Streamline stabilisation that reproduces the exponential flux

For steady one-dimensional drift-diffusion with constant drift velocity v, constant diffusivity D and no sources, linear finite elements of length h with the streamline parameter

τ = (h/(2|v|))(coth P − 1/P),  P = |v|h/(2D),

give the same equations as the Scharfetter–Gummel scheme, and their solution is exact at the nodes. A mesh of two elements, with a single unknown, is enough to find this τ. We solve that mesh in closed form for electrons crossing a graded silicon-germanium base, and then prove the statement for any mesh.

1. The model base

The neutral base occupies 0 ≤ x ≤ W, with the emitter at x = 0 and the collector at x = W. The model has these premises:

• The state is steady, with no generation or recombination.
• The acceptor doping is uniform, injection is low, and the hole quasi-Fermi level is flat.
• The carriers are nondegenerate, and the effective densities of states and the electron diffusivity D do not depend on x.
• The band gap falls linearly by ΔE from emitter to collector.
• The emitter holds the electron density at n(0) = n₀, and the collector is an ideal sink, n(W) = 0.

With a uniform hole density and a flat hole quasi-Fermi level, the valence band edge is flat. The whole change of gap then appears in the conduction band edge, which pushes each electron towards the collector with a force ΔE/W. Let q be the elementary charge, k Boltzmann's constant and T the temperature. With the Einstein relation μ = qD/(kT) for the mobility, the drift velocity is

v = μΔE/(qW) = Dη/W,  where η = ΔE/(kT).

We work with the particle flux Γ, counted positive towards the collector, so the electric current density is −qΓ. With a prime for d/dx,

Γ = v n − D n′.  (1)

The continuity equation says that Γ is constant:

v n′ − D n″ = 0.  (2)

Its solutions are combinations of a constant and exp(vx/D). The boundary values select

n(x) = n₀ [exp(η) − exp(ηx/W)]/[exp(η) − 1],  (3)

which falls monotonically from n₀ to zero. Inserting it in (1) gives

Γ = v n₀/[1 − exp(−η)].  (4)

Equations (3) and (4) are the reference against which each discrete solution is measured.

2. Linear elements with a streamline term

Place nodes x₀ = 0, x₁, … up to W, and let the density be linear between the nodal values nᵢ. Element i runs from node i to node i + 1 and has length h. The test function w of an interior node is the hat function that equals 1 at that node and 0 at all others.

Multiplying (2) by w and integrating by parts gives the Galerkin equation ∫(D n′ − v n) w′ dx = 0. The streamline-upwind Petrov–Galerkin method adds the left side of (2), weighted with τ v w′ and integrated over the interior of each element:

∫(D n′ − v n) w′ dx + Σ ∫ τ v w′ (v n′ − D n″) dx = 0.  (5)

The sum runs over the elements, and τ ≥ 0 is a time. The added term vanishes for a solution of (2), so the continuous solution satisfies (5) whatever τ is.

Inside a linear element n″ = 0. The added integrand reduces to τv² n′w′, which has the form of the diffusion term. The method therefore replaces D by the stabilised diffusivity

Dₛ = D + τv².

The slope w′ is +1/h on the element to the left of the node and −1/h on the element to its right. Each integral in (5) thus becomes an element average of v n − Dₛ n′, which we call the element flux:

Γᵢ = v (nᵢ + nᵢ₊₁)/2 − Dₛ (nᵢ₊₁ − nᵢ)/h.  (6)

The left element contributes −Γᵢ₋₁ and the right element +Γᵢ. The equation of node i is

Γᵢ − Γᵢ₋₁ = 0.  (7)

All elements carry the same flux, and we take this common value as the discrete flux into the collector.

3. Two elements, one unknown

Take nodes at 0, W/2 and W, so that h = W/2, and let v > 0. The end values are n₀ and n₂ = 0, and the midpoint value n₁ is the unknown. Define the element Péclet number and its stabilised counterpart:

P = vh/(2D) = η/4,  Pₛ = vh/(2Dₛ).

Equation (7) for the middle node reads

v (n₀ + n₁)/2 − Dₛ (n₁ − n₀)/h = v n₁/2 + Dₛ n₁/h.

The terms v n₁/2 cancel, leaving 2Dₛn₁/h = (v/2 + Dₛ/h) n₀. Solving for n₁ and inserting the result in either element flux gives

n₁ = n₀ (1 + Pₛ)/2,  Γ = v n₀ (1 + Pₛ)²/(4Pₛ).  (8)

The continuous solution (3) at the midpoint is

n(W/2) = n₀/[1 + exp(−2P)] = n₀ (1 + tanh P)/2.  (9)

Equations (8) and (9) have the same form, with Pₛ in the place of tanh P. Three choices of τ can now be compared.

Plain Galerkin, τ = 0. Here Pₛ = P. Since P > tanh P, the midpoint density is too high. For P > 1 it exceeds n₀, although the continuous solution nowhere does.

Full upwinding, τ = h/(2v). Equation (6) becomes Γᵢ = v nᵢ − D(nᵢ₊₁ − nᵢ)/h, so the drift term takes the density from the upstream node. Now Dₛ = D(1 + P) and Pₛ = P/(1 + P). The midpoint value stays below n₀ for every P.

The fitted choice. Equations (8) and (9) agree if Pₛ = tanh P, that is, if

Dₛ = D P coth P.  (10)

Then τ = (Dₛ − D)/v², and DP/v² = h/(2v) turns this into

τ = (h/(2v))(coth P − 1/P).  (11)

Pₛ decreases strictly as τ grows, so no other τ gives the correct midpoint value. Because tanh P < 1, this choice cannot overshoot n₀.

We fitted the density, but the flux comes out right as well. With Pₛ = tanh P,

(1 + tanh P)²/(4 tanh P) = exp(2P)/(2 sinh 2P) = 1/[1 − exp(−4P)],

and since 4P = η, the flux in (8) equals the continuous flux (4).

The fitted parameter has two simple limits. For large P, coth P − 1/P tends to 1 and τ approaches the upwind value h/(2v). For small P, coth P − 1/P approaches P/3 and τ approaches h²/(12D), so the added diffusivity τv² vanishes as h² when the mesh is refined.

4. The two-element base in numbers

Take T = 300 K, W = 50 nm and n₀ = 10¹⁶ cm⁻³, with a germanium fraction rising linearly from 0 to 0.3. The compiled band gaps at this temperature are 1.12 eV for silicon and 0.66 eV for germanium (Wing 2021). We assume that the gap of the alloy interpolates linearly between them, and we assume a diffusivity D = 5 cm²/s. The results belong to this model base.

The gap falls by ΔE = 138 meV, which gives η = 5.34 and v = 5.34 × 10⁶ cm/s. From (4), the electron current density has the magnitude 8590 A/cm². With h = 25 nm the element Péclet number is P = 1.33, above the threshold for Galerkin overshoot. Equation (11) gives τ = 0.0936 ps, and the stabilised diffusivity is Dₛ = 7.67 cm²/s.

Method | Pₛ | n₁/n₀ | Γ/(v n₀)
Plain Galerkin | 1.335 | 1.1673 | 1.0210
Full upwinding | 0.572 | 0.7858 | 1.0802
Fitted τ | 0.870 | 0.9352 | 1.0048
Continuous solution | – | 0.9352 | 1.0048

Plain Galerkin puts more electrons at the middle of the base than at the emitter edge. Full upwinding puts too few there. Both overestimate the flux, while the fitted τ reproduces density and flux together.

The fitted solution meets the continuous profile at all three nodes and lies below it in between, while plain Galerkin peaks above n₀ at the middle node and full upwinding falls short there. The figure shows the density (3) and the three piecewise linear solutions across the base, for η = 5.34 and two elements with P = 1.33.

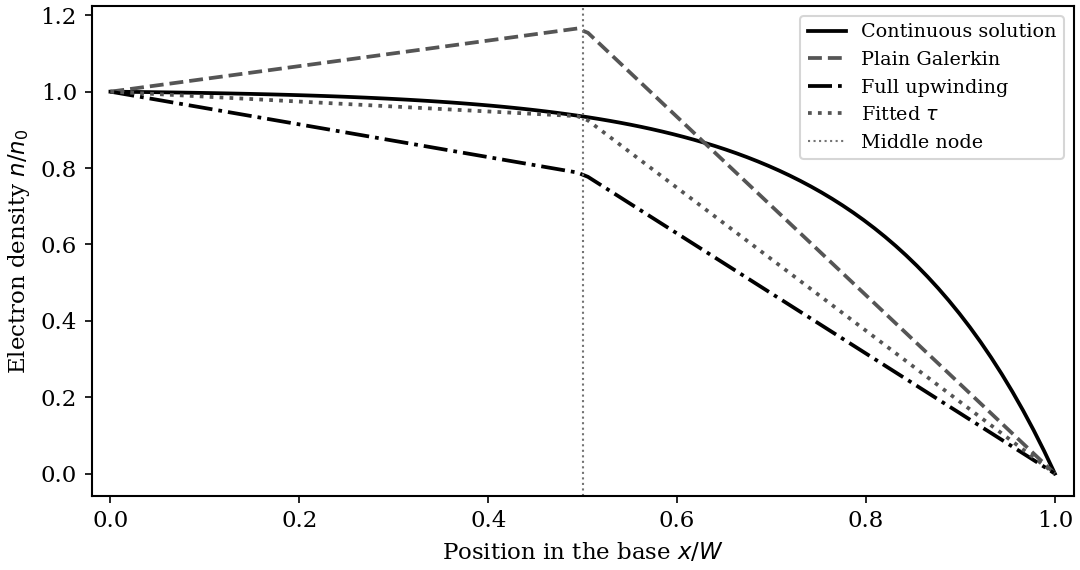

The flux has to be taken from (6), with the stabilised diffusivity. Applying the physical formula (1) to the piecewise linear density at the collector, where n = 0, gives D n₁/h. For the fitted solution that is 0.350 v n₀, against the correct 1.00 v n₀: the nodal values are right, but the straight line between them does not have the slope of (3) at x = W.

5. Any mesh, either sign of v

The two-element result used one mesh and one pair of boundary values. To remove these restrictions, we derive the Scharfetter–Gummel flux and compare it with (6), element by element.

On an element of length h define the signed number z = vh/D. It is the drop of the conduction band edge across the element in units of kT, and |z| = 2P with P = |v|h/(2D). Measure x from the left node and multiply (1) by exp(−vx/D):

Γ exp(−vx/D) = −D [n exp(−vx/D)]′.

Since Γ is constant, integration from 0 to h gives

Γ (D/v)[1 − exp(−z)] = D [nᵢ − nᵢ₊₁ exp(−z)].

In terms of the Bernoulli function B(z) = z/[exp(z) − 1], with B(0) = 1, this is the Scharfetter–Gummel flux

Γᵢ = (D/h)[B(−z) nᵢ − B(z) nᵢ₊₁].  (12)

The Scharfetter–Gummel scheme consists of the balance (7) with this flux. The finite-element flux (6), sorted by nodal values, is

Γᵢ = (D/h)[(Dₛ/D + z/2) nᵢ − (Dₛ/D − z/2) nᵢ₊₁].  (13)

Now use (11) with |v| in place of v and with each element's own h. Then Dₛ/D = P coth P, which equals (z/2) coth(z/2) for either sign of z because this function is even. Writing coth(z/2) = [exp(z) + 1]/[exp(z) − 1] gives

(z/2) coth(z/2) + z/2 = B(−z),  (z/2) coth(z/2) − z/2 = B(z).

So (13) is identical to (12). The two methods have the same element fluxes and hence the same nodal equations, on uniform and nonuniform meshes alike. At v = 0 both reduce to Γᵢ = D(nᵢ − nᵢ₊₁)/h.

Exactness at the nodes follows in two steps. First, (12) was obtained by integrating (1) without approximation. The nodal values of the continuous solution therefore give the same Γ on every element, and they satisfy (7).

Second, the discrete equations have no other solution. The difference of two solutions would vanish at both ends and carry some common flux Γ. Since B(−z) = exp(z) B(z), equation (12) can be written

nᵢ₊₁ = exp(z) nᵢ − Γh/[D B(z)].

B is positive. Starting from zero at the left end, a nonzero Γ would give all later values the sign opposite to Γ, and the last could not be zero. Hence Γ = 0, and the difference vanishes at every node.

This proves the opening statement under the premises used: one dimension, steady state, constant v and D, no sources, prescribed densities at both ends, linear elements, and τ evaluated for each element.

The two-element model is the smallest case. With z = 2P and n₂ = 0, equations (7) and (12) give n₁ = n₀ B(−z)/[B(−z) + B(z)] = n₀/[1 + exp(−2P)], which is (9).

As a nonuniform case, put interior nodes at 30 nm and 45 nm in the same base. The three elements have P = 1.60, 0.801 and 0.267. Solving the two equations (7) with the flux (6) gives densities of 0.8860 n₀ and 0.4156 n₀ at these nodes. Equation (3) gives 0.8860 n₀ and 0.4156 n₀.

6. Between the nodes: stored electrons and transit time

The base transit time is t = Q/Γ, where Q = ∫n dx is the number of electrons stored per unit area. From (3) and (4),

t = (W/v){1 − [1 − exp(−η)]/η},  (14)

which is 0.762 ps for the model base.

Q depends on the density between the nodes, which the theorem does not cover. Integrating the piecewise linear density on the two-element mesh gives Q_lin = h(n₀/2 + n₁) = W n₀ (2 + Pₛ)/4. Dividing by the flux in (8),

t_lin = (W/v) Pₛ (2 + Pₛ)/(1 + Pₛ)².

This is 0.765 ps for plain Galerkin, 0.557 ps for full upwinding and 0.669 ps for the fitted τ. In this example plain Galerkin comes closer to (14) than the fitted scheme does, despite its wrong midpoint value. Exact nodal values do not guarantee the best integral of the linear interpolant.

The missing electrons can be recovered from τ itself. Integrating (1) over one element gives, for the continuous solution,

Γh = v ∫n dx − D(nᵢ₊₁ − nᵢ).

With the fitted τ, equation (6) holds for the same Γ and the same nodal values. Multiplying (6) by h and equating the two expressions yields

∫n dx = h (nᵢ + nᵢ₊₁)/2 + τ v (nᵢ − nᵢ₊₁).  (15)

The first term is the integral of the straight line, and the second is the area between the exponential and that line. On a uniform mesh τ is the same in all elements, so the second terms telescope. With zero density at the collector, Q = Q_lin + τ v n₀. Division by (4) gives

t = t_lin + τ [1 − exp(−η)].  (16)

For N equal elements, h = W/N and P = η/(2N), and the fitted scheme gives:

N | P | τ (ps) | h²/(12D) (ps) | t_lin (ps) | t − t_lin (ps)
2 | 1.33 | 0.0936 | 0.104 | 0.6689 | 0.0931
4 | 0.667 | 0.0253 | 0.0260 | 0.7369 | 0.0252
8 | 0.334 | 0.00646 | 0.00651 | 0.7556 | 0.00643
16 | 0.167 | 0.00162 | 0.00163 | 0.7604 | 0.00162

The nodal densities and the flux are exact in every row. The uncorrected transit time is too short by an amount proportional to τ, so it converges as h²: the last halving of h divides its error by 3.98. Equation (16) removes that error on any of these meshes. With two elements it gives 0.6689 ps + 0.0931 ps = 0.7620 ps, the transit time (14) of the continuous model.